A Hubbard site with repulsion $U$ is rewritten, for one imaginary-time step $\Delta\tau$, as independent electrons in an Ising field $s=\pm1$. The site factor is $e^{-xn/2}\cosh(\lambda m)$, with $x=\Delta\tau U$, $n=n_\uparrow+n_\downarrow$ and $m=n_\uparrow-n_\downarrow$. The notes compare three choices of the coupling $\lambda$. The levels are minus the logarithm of this factor, divided by $\Delta\tau$; hopping is absent.

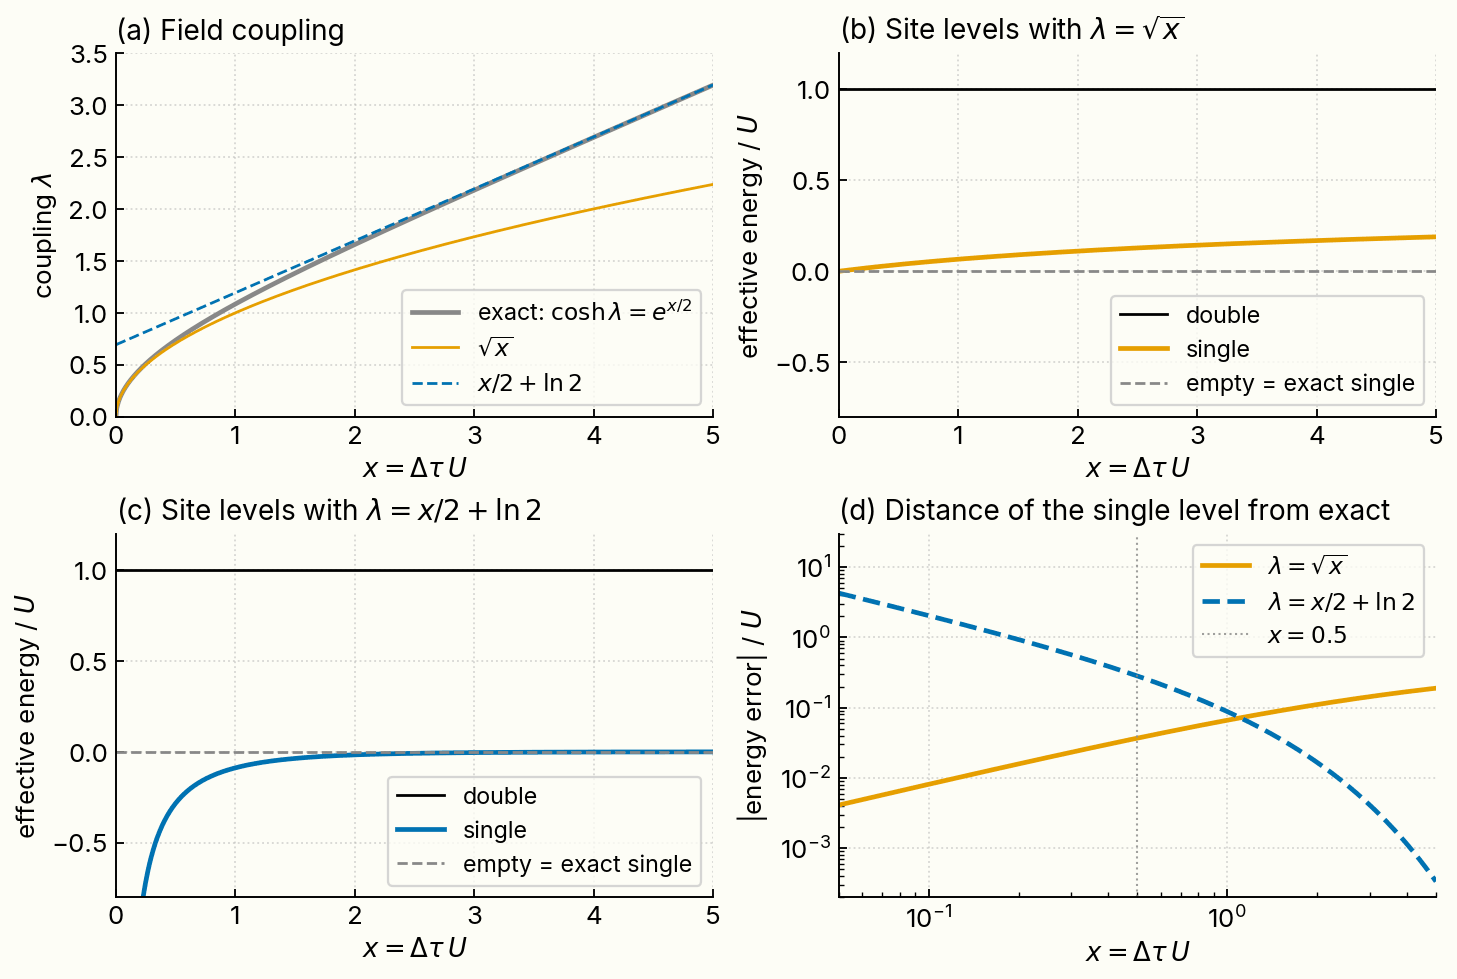

**Panel (a), the grey curve between its neighbours.** Orange runs below grey and dashed blue above it, so the two approximations bracket the exact coupling. Since $\cosh\lambda$ weights only the singly occupied states, too small a $\lambda$ penalises the local moment and too large a $\lambda$ rewards it. Empty and double sites are untouched by any choice.

**Panel (b), orange at the right edge.** Call the height of the single level $\varepsilon$, in units of $U$. The levels $0,\varepsilon,1$ are those of a genuine Hubbard site with a one-body shift $\varepsilon U$ and repulsion

$$U'=U(1-2\varepsilon).$$

A wrong $\lambda$ therefore simulates a different Hubbard model, exactly. Double the height you read here and subtract it from 1: only about 0.6 of the intended repulsion is left.

**Panel (b), the height 0.5.** This is the midpoint between empty and double, and a single level lying there would mean $U'=0$. The one-body shift keeps $\mu=U/2$ equivalent to $\mu'=U'/2$, where $\mu$ is the chemical potential and $\mu'=\mu-\varepsilon U$. On a bipartite lattice with nearest-neighbour hopping, half filling thus survives the error. A correct density at that point is no test of $\lambda$; the double occupancy is a more useful one.

**Panel (c), the plunge at the left.** Here $U'$ exceeds $U$, and it grows without bound as the step shrinks. The cause is the intercept of the dashed line in (a): $\lambda$ starts at $\ln 2$, so each slice retains a repulsion $\Delta\tau U'\to2\ln\frac54\approx0.45$ even when $x\to0$. More slices mean more spurious repulsion.

**Panel (d), left edge.** Halve the step from $x=0.1$ to $0.05$. The orange error halves, following $\varepsilon\approx x/12$, while the blue one roughly doubles. For short-step analysis $\sqrt x$ is the right form, but as a numerical coupling it leaves a first-order error, which spoils the second-order convergence of a symmetric Trotter splitting.

**Panel (d), the dotted line.** Multiply each reading by $\beta U$, with $\beta$ the inverse temperature, to get the accumulated error in the log-weight of a site that stays singly occupied. For $\beta U=4$, orange gives about 0.15, a loss of some 14 % in weight. Blue gives slightly more than 1, and the weight is roughly tripled.

**Panel (d), the crossing.** Its abscissa is where a recipe built from the two approximations should switch. Its height is the worst error of that recipe, about $0.07\,U$ in the level and hence 14 % in $U'$. The logarithmic plot hides the sign: switching there takes $U'$ from about $0.86\,U$ to about $1.14\,U$, a jump twice as large as either error.

**Panel (d), the falling end of the dashed curve.** The bend downwards is exponential accuracy, $|\varepsilon|\approx e^{-x}/(4x)$. With $\lambda=x/2+\ln2$, the favoured spin carries a factor 2 and the other $e^{-x}/2$. Their mean exceeds 1 by $e^{-x}/4$, which is the whole error. This is the form for reading the strong-repulsion limit, where the field names the one spin allowed on the site. In a lattice calculation it also needs $t\Delta\tau=x\,t/U$ to be small, $t$ being the hopping energy: at $U=4t$, the right edge already means $t\Delta\tau=1.25$.

**Panels (b) and (c), the grey dashed line.** The condition $\cosh\lambda=e^{x/2}$ puts the single level here at every $x$. It costs one inverse hyperbolic cosine per value of $x$, computed before sampling starts. Use it in the code, and keep $\sqrt x$ and $x/2+\ln2$ for the two limits on paper.